**Spreader-to-pillar resistance in thermal scaffolding**

**1. Premises and conventions**

A thin sheet lies across a layer of a three-dimensional stack. It collects heat from above and passes it to pillars that lead down to a sink.

- Steady state. Conductivities do not depend on temperature.
- The sheet has thickness d, in-plane conductivity k and cross-plane conductivity k_z. Its sheet conductance is S = k d, in W/K.
- A uniform flux q (W/m²) enters the whole top face, including the part above the pillars.
- Thin-sheet premise: the length d√(k/k_z) is small compared with a and with b − a, and temperature differences across the sheet thickness are neglected.
- Each pillar has radius a and serves a circular cell of radius b > a. No heat crosses the cell edge r = b.
- The circle has the same area as the real cell. For a triangular array of pitch p this means πb² = (√3/2)p².
- Between the pillars, a < r < b, the underside of the sheet is insulated.
- Head premise: the pillar head and the sheet above it share one temperature T_h.
- The pillar's sides are insulated. Its foot leads to a sink at T₀. Its resistance from head to sink is Rp, in K/W.

Wanted: the temperature at the cell edge, first above the head and then above the sink.

**2. From the solid sheet to a radial equation**

Let τ(r,z) be the local temperature, with z = 0 at the underside and z = d at the top. Heat conduction without internal sources gives

k (1/r) ∂/∂r(r ∂τ/∂r) + k_z ∂²τ/∂z² = 0.

Boundary conditions for a < r < b:

- top: k_z ∂τ/∂z = q at z = d (heat flows downward, into the sheet);
- underside: ∂τ/∂z = 0 at z = 0.

Define the thickness average T(r) = (1/d) ∫₀ᵈ τ dz. Integrate the conduction equation over z. The second term gives k_z ∂τ/∂z at the top minus its value at the underside, which is q − 0. Hence

S (1/r) d/dr(r dT/dr) + q = 0, a < r < b.  (1)

The cross-plane conductivity has dropped out of the equation for the average. From here on, "sheet temperature" means T(r).

**3. Temperature profile**

Multiply (1) by r/S and integrate once:

r dT/dr = C − q r²/(2S).

The insulated edge requires dT/dr = 0 at r = b, so C = q b²/(2S) and

dT/dr = (q/2S)(b²/r − r).  (2)

This is positive for a < r < b, so the sheet temperature rises from the pillar to the cell edge.

Let θ(r) = T(r) − T_h. The head premise gives θ(a) = 0. Integrate (2) from a to r:

θ(r) = (q/2S)[b² ln(r/a) − (r² − a²)/2].  (3)

At the cell edge:

Δ_s = θ(b) = (q/2S)[b² ln(b/a) − (b² − a²)/2].  (4)

**Check: narrow gap.** Put w = b − a and r = b − y. The bracket in (4) is the integral of (b² − r²)/r from a to b, and

(b² − r²)/r = y(2b − y)/(b − y) → 2y as w/b → 0.

The integral tends to w², so Δ_s → q w²/(2S). A straight strip of width w, held at one side and insulated at the other, obeys S T″ = −q and has the same rise.

**4. Adding the pillar**

The heat current crossing r = a inward is

2πa S (dT/dr at a) = πq(b² − a²).

The flux landing directly above the head adds πq a². The pillar therefore carries

P = πq b²,

the whole power of the cell. Its head stands above the sink by

Δ_p = T_h − T₀ = πq b² Rp.  (5)

The edge rise above the sink is the sum:

**T(b) − T₀ = (q/2S)[b² ln(b/a) − (b² − a²)/2] + πq b² Rp.**  (6)

Dividing by P gives a series of two resistances, Rs + Rp, where

**Rs = [ln(b/a) − (1 − a²/b²)/2]/(2πS).**  (7)

Convention: Rs is the edge-to-head temperature difference divided by the full cell power P. Since P is fixed, a different reference temperature gives a different resistance.

**5. Mean temperature instead of edge temperature**

Let ⟨θ⟩ be the average of θ over the full cell area πb², with θ = 0 above the head. Multiply (1) by rθ and integrate from a to b. Integration by parts leaves the boundary term S r θ θ′, which vanishes at a because θ = 0 and at b because θ′ = 0. Thus

q ∫ θ r dr = S ∫ (θ′)² r dr.

Insert (2) on the right and use ⟨θ⟩ = (2/b²) ∫ θ r dr:

⟨θ⟩ = (q/2Sb²) ∫ₐᵇ (b² − r²)²/r dr
= (q/2Sb²)[b⁴ ln(b/a) − b²(b² − a²) + (b⁴ − a⁴)/4].

Collect the factor b² − a²:

⟨θ⟩ = (q/2S)[b² ln(b/a) − (b² − a²)(3b² − a²)/(4b²)].  (8)

Subtracting (8) from (4) gives

Δ_s − ⟨θ⟩ = q(b² − a²)²/(8S b²) > 0.

The edge value (4) is the largest rise of the thickness-averaged sheet temperature above the head, and (8) is its area average.

**6. Fixed pillar fraction**

Let f = a²/b² be the fraction of the area taken by pillars. Since ln(b/a) = ½ ln(1/f), equation (4) becomes

Δ_s = (q b²/4S) G(f), G(f) = ln(1/f) − 1 + f.  (9)

Here G(1) = 0 and dG/df = 1 − 1/f < 0 for f < 1, so G is positive and falls as f grows.

Now take a uniform pillar of height h and conductivity k_p, with a boundary resistance r_f (m² K/W) at its foot. Define

ρ = h/k_p + r_f, so that Rp = ρ/(πa²).

Then (5) reads

Δ_p = qρ/f.  (10)

Consequences at fixed f, S and ρ:

- The spreading term is proportional to b². Halving both a and b divides it by four.
- The pillar term does not depend on b. Finer pillars at the same fraction leave it unchanged.
- The two terms are equal at the cell radius

b× = √[4Sρ/(f G(f))].  (11)

For b < b× the pillar term is the larger one, and a finer array can remove less than half of the total rise. For b > b× the spreading term is the larger one.

**7. Relaxing the head premise**

Sections 3 to 6 give the head one temperature. Consider the opposite model: the pillar conducts vertically but not laterally. Each element of the head then passes heat to the sink with conductance 1/ρ per unit area. Let the sheet average above the head equal the local head temperature, and write u = T − T₀. The balance over the head is

S (1/r) d/dr(r du/dr) − u/ρ + q = 0, 0 ≤ r < a.

Let λ = √(Sρ). The thin-sheet premise here also takes d√(k/k_z) as small compared with λ. The solution finite at r = 0 is

u = qρ + A I₀(r/λ),

where Iₙ are modified Bessel functions. Let x = a/λ. The current entering at r = a is still πq(b² − a²), so 2πa S A I₁(x)/λ = πq(b² − a²), and

u(a) = qρ + q(b² − a²) λ I₀(x)/(2aS I₁(x)).

Equation (2) holds unchanged in the annulus, so the edge still stands above r = a by Δ_s. The change in the total edge rise is δ = u(a) − Δ_p. Using Δ_p = qρb²/a² and ρ/a² = 1/(S x²),

δ = [q(b² − a²)/S] [I₀(x)/(2x I₁(x)) − 1/x²].

The recurrence I₀ − I₂ = 2I₁/x reduces this to

δ = q(b² − a²) I₂(x)/(2S x I₁(x)).  (12)

**Bound.** The power series are

I₂(x) = Σ (x/2)²ⁿ⁺²/[n!(n+2)!],
(x/4) I₁(x) = Σ ½ (x/2)²ⁿ⁺²/[n!(n+1)!], n = 0, 1, 2, …

The ratio of corresponding terms is 2/(n+2), which is at most 1 and is below 1 for n ≥ 1. Hence I₂ < (x/4) I₁ for x > 0, and

0 < δ < q(b² − a²)/(8S).  (13)

The upper value is approached as x → 0. Removing lateral conduction from the pillar thus raises the edge temperature by a bounded amount, whatever the value of ρ.

**8. Numerical illustration: nitride sheet on metal pillars**

The model represents an aluminium nitride sheet with copper pillars. Its conductivities and boundary resistance are assumed, so the results belong to the model.

Given:

- flux q = 100 W/cm²
- sheet thickness d = 100 nm
- pillar radius a = 2000 nm and height h = 10000 nm
- cell radius b = 4000 nm, equivalent to a triangular pitch of 7620 nm

Assumed:

- sheet in-plane conductivity k = 100 W/(m K)
- sheet cross-plane conductivity k_z = 100 W/(m K)
- pillar conductivity k_p = 300 W/(m K)
- foot boundary resistance r_f = 5 × 10⁻⁸ m² K/W

Step by step:

- Thin-sheet premise: d√(k/k_z) = 100 nm is less than a tenth of a and of b − a, and less than a fifth of λ = 913 nm.
- Sheet conductance: S = k d = 1.00 × 10⁻⁵ W/K.
- Pillar fraction: f = a²/b² = 0.250.
- Cell power: P = πq b² = 5.03 × 10⁻⁵ W.
- Spreading resistance from (7): Rs = 5060 K/W.
- Pillar resistance: Rp = ρ/(πa²) = 6630 K/W.
- Edge above head: Δ_s = P Rs = 0.255 K. The cell mean from (8) is 0.142 K.
- Head above sink: Δ_p = P Rp = 0.333 K.
- **Edge above sink: Δ_s + Δ_p = 0.588 K.**

The pillar term is the larger one, in agreement with (11): the terms would be equal at b× = 4580 nm, and the chosen cell radius is smaller. At this pillar fraction, a finer array can therefore lower the edge rise no further than towards Δ_p.

Cell radius b is varied in the plot, with a changing in proportion so that f = 0.250 stays fixed, at q = 100 W/cm², S = 1.00 × 10⁻⁵ W/K and ρ = 8.33 × 10⁻⁸ m² K/W. The spreading term grows as b² and crosses the constant pillar term at b×. Towards small b the total flattens and approaches Δ_p.

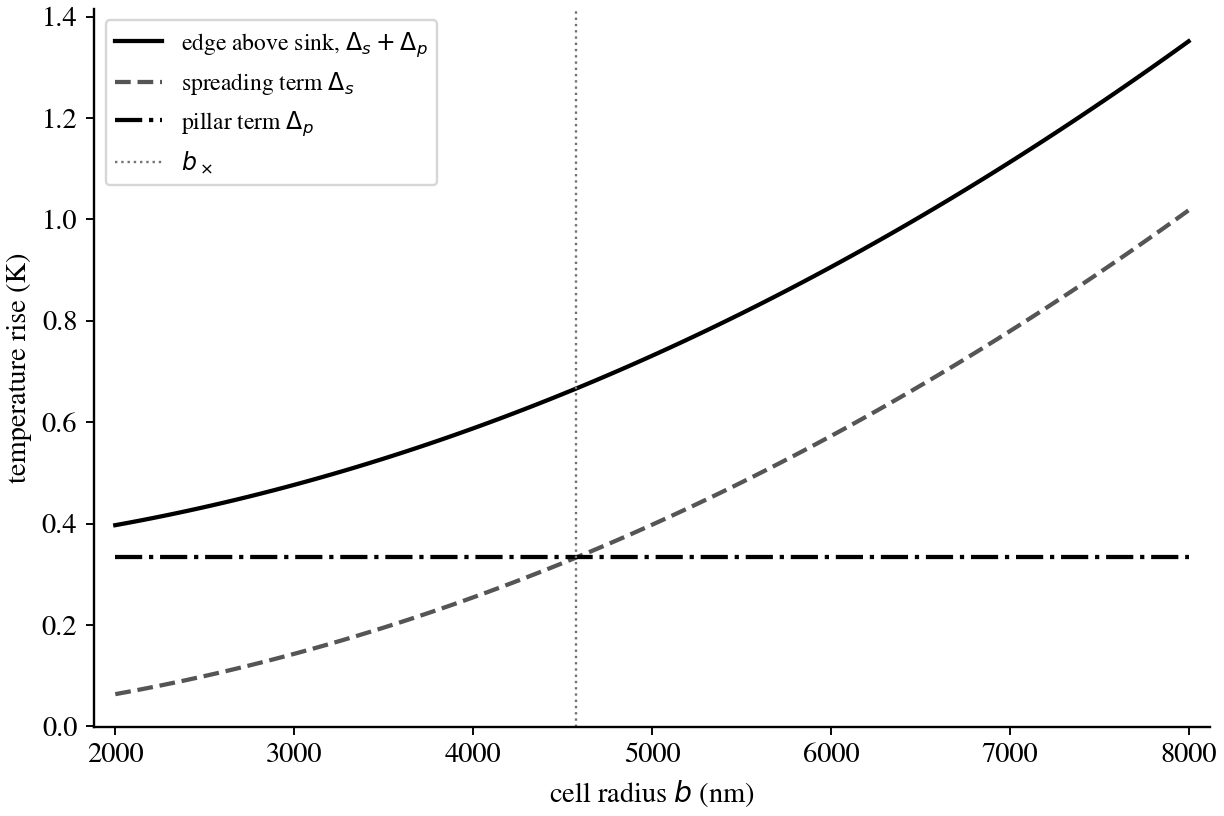

Without lateral conduction in the pillar, (12) adds δ = 0.127 K, below the bound of 0.150 K from (13). The edge then stands 0.715 K above the sink.